## Question

I am moving an oxygen capacitive reactor from 60 to 100 MHz. The gap, the gas density and the rf voltage amplitude stay the same. I had planned to shorten the wavelength along the electrodes in proportion to $1/f$, but a colleague says that the plasma shortens it further:

$$\frac{\lambda}{\lambda_0}\propto V^{1/10}L^{-1/2}f^{-2/5},\qquad \lambda\propto f^{-7/5}.$$

Where do these exponents come from, and what do they give for my change of frequency?

## Answer

The wave's magnetic field fills the whole gap, while its voltage drops across the two sheaths. This gives $\lambda/\lambda_0=\sqrt{2s/L}$, where $s$ is the thickness of one sheath. The collisional Child law and the density law then give $s\propto V^{1/5}f^{-4/5}$. Both parts are derived below.

### Premises and conventions

SI units are used, $e>0$ is the elementary charge, and rf fields vary as $e^{i(\omega t-kx)}$ with $\omega=2\pi f$. The free-space wavenumber is $k_0=\omega/c$. The two wavelengths are $\lambda_0=c/f$ and $\lambda=2\pi/\mathrm{Re}\,k$.

1. **Geometry.** Perfectly conducting plates lie at $z=\pm L/2$. A plasma layer of thickness $d=L-2s$ lies between two equal sheaths. For the wave, each sheath is a vacuum layer of constant thickness $s$. All layers are uniform along the plates.
2. **Plasma.** It contains electrons and O$_2^+$ ions, both of uniform density $n$. The electrons are cold and have collision frequency $\nu$; the ions do not respond to the rf field.
3. **Sheath.** It contains positive ions and no electrons. Ions undergo charge exchange with a fixed mean free path $\lambda_i\ll s$ and restart from rest. The drift law for a locally uniform field is applied throughout the sheath.
4. **Sheath supply and voltage.** The ion flux entering the sheath is $nu_s$, with $u_s=\sqrt{T_e/M}$. Here $T_e$ is a fixed electron temperature in energy units and $M$ is the ion mass. The mean sheath voltage is $V_s=\beta V$, where $V$ is the rf amplitude and $\beta$ is fixed.
5. **Density law.** $n=Cf^2V$, with $C$ independent of $f$, $V$ and $L$.
6. **Thin layers and weak skin effect.** The inequalities are stated in step 2, where they enter.

### Step 1: the wave between the plates

Take a transverse magnetic wave with components $H_y$, $E_x$ and $E_z$. The electron equation of motion, $m_e(i\omega+\nu)v=-eE$, gives the current density $-env$. Adding this current to the vacuum displacement current gives the relative permittivity

$$\kappa=1-\frac{\omega_p^2}{\omega(\omega-i\nu)},\qquad \omega_p^2=\frac{ne^2}{\varepsilon_0m_e}. \tag{1}$$

In the sheaths the relative permittivity is 1. Ampère's law in the plasma gives

$$E_x=\frac{i}{\omega\varepsilon_0\kappa}\frac{dH_y}{dz},\qquad E_z=-\frac{k}{\omega\varepsilon_0\kappa}H_y. \tag{2}$$

The $y$ component of Faraday's law is

$$\frac{dE_x}{dz}+ikE_z=-i\omega\mu_0H_y.$$

Inserting (2) and using $k_0^2=\omega^2\varepsilon_0\mu_0$ gives

$$\frac{d^2H_y}{dz^2}=\alpha_p^2H_y,\qquad \alpha_p^2=k^2-\kappa k_0^2. \tag{3}$$

In a sheath the same steps with $\kappa=1$ give $\alpha_0^2=k^2-k_0^2$.

The mode with equal and parallel $E_z$ in the two sheaths has an even $H_y$. In the plasma, therefore, $H_y=A\cosh(\alpha_pz)$. At the upper plate $E_x=0$, so the derivative of $H_y$ vanishes there, and the upper sheath has $H_y=B\cosh[\alpha_0(L/2-z)]$.

At $z=d/2$ both $H_y$ and $E_x$ are continuous. By (2), continuity of $E_x$ means continuity of $\kappa^{-1}dH_y/dz$. Dividing this condition by the continuity condition for $H_y$ removes $A$ and $B$:

$$\alpha_0\tanh(\alpha_0s)+\frac{\alpha_p}{\kappa}\tanh\!\left(\frac{\alpha_pd}{2}\right)=0. \tag{4}$$

This is the dispersion relation of the layered gap.

### Step 2: thin sheaths and weak skin effect

Now require

$$|\alpha_0|s\ll1,\qquad \frac{|\alpha_p|d}{2}\ll1.$$

The second inequality is the weak-skin condition: $H_y$ is then nearly constant across the plasma. Each hyperbolic tangent can be replaced by its argument, and (4) becomes

$$(k^2-k_0^2)s+(k^2-\kappa k_0^2)\frac{d}{2\kappa}=0.$$

Collect the terms in $k^2$ and use $s+d/2=L/2$:

$$\frac{k^2}{k_0^2}=\frac{L/2}{s+d/(2\kappa)}. \tag{5}$$

The last term in the denominator has a direct meaning. By (2), $\kappa E_z$ is continuous at the plasma edge. The plasma field is thus the sheath field divided by $\kappa$, and the ratio of the voltage across the plasma to that across both sheaths has magnitude $d/(2s|\kappa|)$. Require this ratio to be small as well:

$$\frac{d}{2s|\kappa|}\ll1.$$

Then (5) reduces to

$$\frac{k^2}{k_0^2}=\frac{L}{2s},\qquad \boxed{\frac{\lambda}{\lambda_0}=\sqrt{\frac{2s}{L}}}. \tag{6}$$

A transmission line gives the same result. For unit width of the plates, the magnetic flux through the full gap gives an inductance per length $\mu_0L$. The two sheaths in series give a capacitance per length $\varepsilon_0/(2s)$. Their product in $k^2=\omega^2\mathcal L\,\mathcal C$ reproduces (6).

### Step 3: ion drift at fixed mean free path

Let $E$ now be the mean sheath field, which drives the ions toward the plate, and let $\Gamma$ be the ion flux. At a given point, ions whose last charge exchange took place a distance between $\xi$ and $\xi+d\xi$ upstream carry the flux

$$d\Gamma=\Gamma\,e^{-\xi/\lambda_i}\frac{d\xi}{\lambda_i}.$$

They started from rest in a locally uniform field, so their speed is $\sqrt{2eE\xi/M}$. Dividing flux by speed and summing over $\xi$ gives the ion density

$$n_i=\frac{\Gamma}{\lambda_i}\sqrt{\frac{M}{2eE}}\int_0^\infty\frac{e^{-\xi/\lambda_i}}{\sqrt{\xi}}\,d\xi
=\Gamma\sqrt{\frac{\pi M}{2eE\lambda_i}},$$

because the integral equals $\sqrt{\pi\lambda_i}$. The drift speed $u=\Gamma/n_i$ is therefore

$$u=b\sqrt E,\qquad b=\sqrt{\frac{2e\lambda_i}{\pi M}}. \tag{7}$$

### Step 4: the collisional Child law

Let $x$ now run from the plasma edge of the sheath toward the plate, with $E=0$ at $x=0$. Without ionization in the sheath, the ion current density $J=e\Gamma$ is constant. Poisson's equation with (7) reads

$$\varepsilon_0\frac{dE}{dx}=\frac{J}{b\sqrt E}.$$

Separate the variables and integrate from the edge:

$$\frac23E^{3/2}=\frac{Jx}{\varepsilon_0b},\qquad
E=\left(\frac{3Jx}{2\varepsilon_0b}\right)^{2/3}.$$

The mean sheath voltage is the integral of this field:

$$V_s=\int_0^sE\,dx=\frac35\left(\frac{3J}{2\varepsilon_0b}\right)^{2/3}s^{5/3}.$$

Solving for $J$ gives

$$J=\frac23\left(\frac53\right)^{3/2}\varepsilon_0b\,\frac{V_s^{3/2}}{s^{5/2}}. \tag{8}$$

The current is also fixed by the supply from the plasma, $J=enu_s$. Equating the two expressions gives the thickness:

$$s=\left[\frac23\left(\frac53\right)^{3/2}\frac{\varepsilon_0b\,V_s^{3/2}}{enu_s}\right]^{2/5}. \tag{9}$$

At fixed $\lambda_i$, $M$ and $T_e$, both $b$ and $u_s$ are constants. Hence $s\propto V_s^{3/5}n^{-2/5}$.

### Step 5: the scaling

Insert $V_s=\beta V$ and $n=Cf^2V$ into (9). The voltage enters the bracket as $V^{3/2}/V=V^{1/2}$ and the frequency as $f^{-2}$. Raising both to the power $2/5$ gives

$$s=S\,V^{1/5}f^{-4/5},\qquad
S=\left[\frac23\left(\frac{5\beta}{3}\right)^{3/2}\frac{\varepsilon_0b}{eCu_s}\right]^{2/5}. \tag{10}$$

The coefficient $S$ does not depend on $V$, $f$ or $L$. Equation (6) then yields

$$\boxed{\frac{\lambda}{\lambda_0}=\sqrt{2S}\;V^{1/10}L^{-1/2}f^{-2/5}}. \tag{11}$$

Multiplication by $\lambda_0=c/f$ adds one more inverse power of frequency:

$$\boxed{\lambda=c\sqrt{2S}\;V^{1/10}L^{-1/2}f^{-7/5}}. \tag{12}$$

The exponent $-7/5$ thus has two parts. The free-space wavelength supplies $-1$, and the thinning of the sheath supplies $-2/5$.

The voltage exponent is small because two effects oppose each other. At fixed density, a higher voltage thickens the sheath as $V^{3/5}$. The density it produces thins the sheath as $V^{-2/5}$. The net power is $1/5$, and the square root in (6) halves it.

What is held fixed matters. If the density is kept constant instead of the voltage, premise 5 requires $V\propto f^{-2}$. Equation (12) then gives

$$\lambda\propto f^{-1/5}f^{-7/5}=f^{-8/5}\qquad(\text{fixed }n\text{ and }L).$$

### Numerical illustration: oxygen from 60 to 100 MHz

Consider a model reactor with O$_2^+$ ions of mass 31.998 amu. Its assumed parameters are:

- gap $L=$ 2 cm and rf amplitude $V=$ 400 V, the same at both frequencies;
- voltage fraction $\beta=$ 0.4 and electron temperature $T_e=$ 3 eV;
- ion mean free path $\lambda_i=$ 0.1 mm and electron collision frequency $\nu=$ 10⁹ s⁻¹;
- plasma density 10¹⁶ m⁻³ at 60 MHz, which fixes $C$.

The density law sets the density at 100 MHz. Equation (9) gives the sheath thickness, and (6) gives the wavelength. The last three rows evaluate the small quantities of the derivation.

| Quantity | 60 MHz | 100 MHz |
|---|---|---|
| Density $n$ (m⁻³) | 10¹⁶ | 2.78 × 10¹⁶ |
| Sheath thickness $s$ (mm) | 1.40 | 0.933 |
| Free-space wavelength $\lambda_0$ (m) | 5.00 | 3.00 |
| $\lambda/\lambda_0$ from (6) | 0.375 | 0.305 |
| $\lambda$ from (6) (m) | 1.87 | 0.916 |
| $\lambda$ from the full relation (4) (m) | 1.85 | 0.902 |
| $\lambda_i/s$ | 0.0712 | 0.107 |
| $\lvert\alpha_p\rvert d/2$ | 0.0972 | 0.212 |
| $d/(2s\lvert\kappa\rvert)$ | 0.0778 | 0.0819 |

For these parameters, (6) agrees with the full dispersion relation to within 3 percent at both frequencies.

The wavelength changes by the factor

$$\frac{\lambda(f_2)}{\lambda(f_1)}=\left(\frac{f_1}{f_2}\right)^{7/5},$$

with $f_1=$ 60 MHz and $f_2=$ 100 MHz. Its value is 0.489, whereas a wavelength proportional to $1/f$ would change by the factor 0.600. An electrode that is to span the same fraction of a wavelength must therefore shrink to 48.9 percent of its former width.

How far does the wavelength fall below the planned $1/f$ scaling as the frequency rises? The plot shows $\lambda$ from (6) for the model reactor, with $L=$ 2 cm, $V=$ 400 V and the other assumed parameters held fixed while the density follows $n=Cf^2V$, beside a $1/f$ curve that starts from the same value at 60 MHz. The gap between the curves widens with frequency, and at 100 MHz the wavelength is 0.916 m instead of the planned 1.12 m.

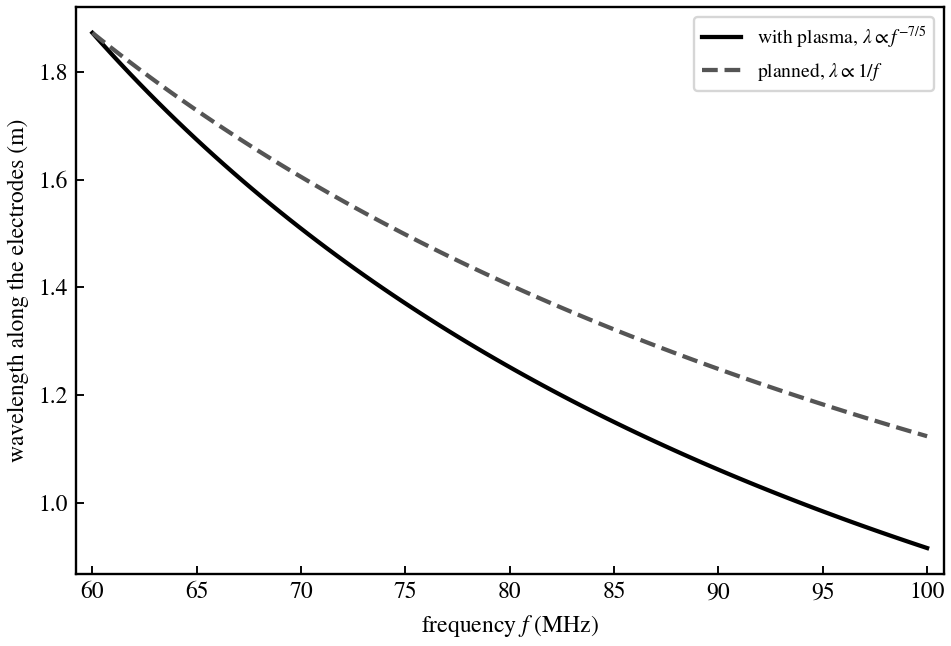

Could a higher voltage restore the old wavelength instead? Equation (12) would require $V\propto f^{14}$, a voltage increase by the factor 1280. The density would then rise as $f^2V\propto f^{16}$, by the factor 3540. At that density the model has $|\alpha_p|d/2=$ 4.98, which exceeds 1 and contradicts the weak-skin premise. The scaling law therefore does not support compensating this frequency change with voltage.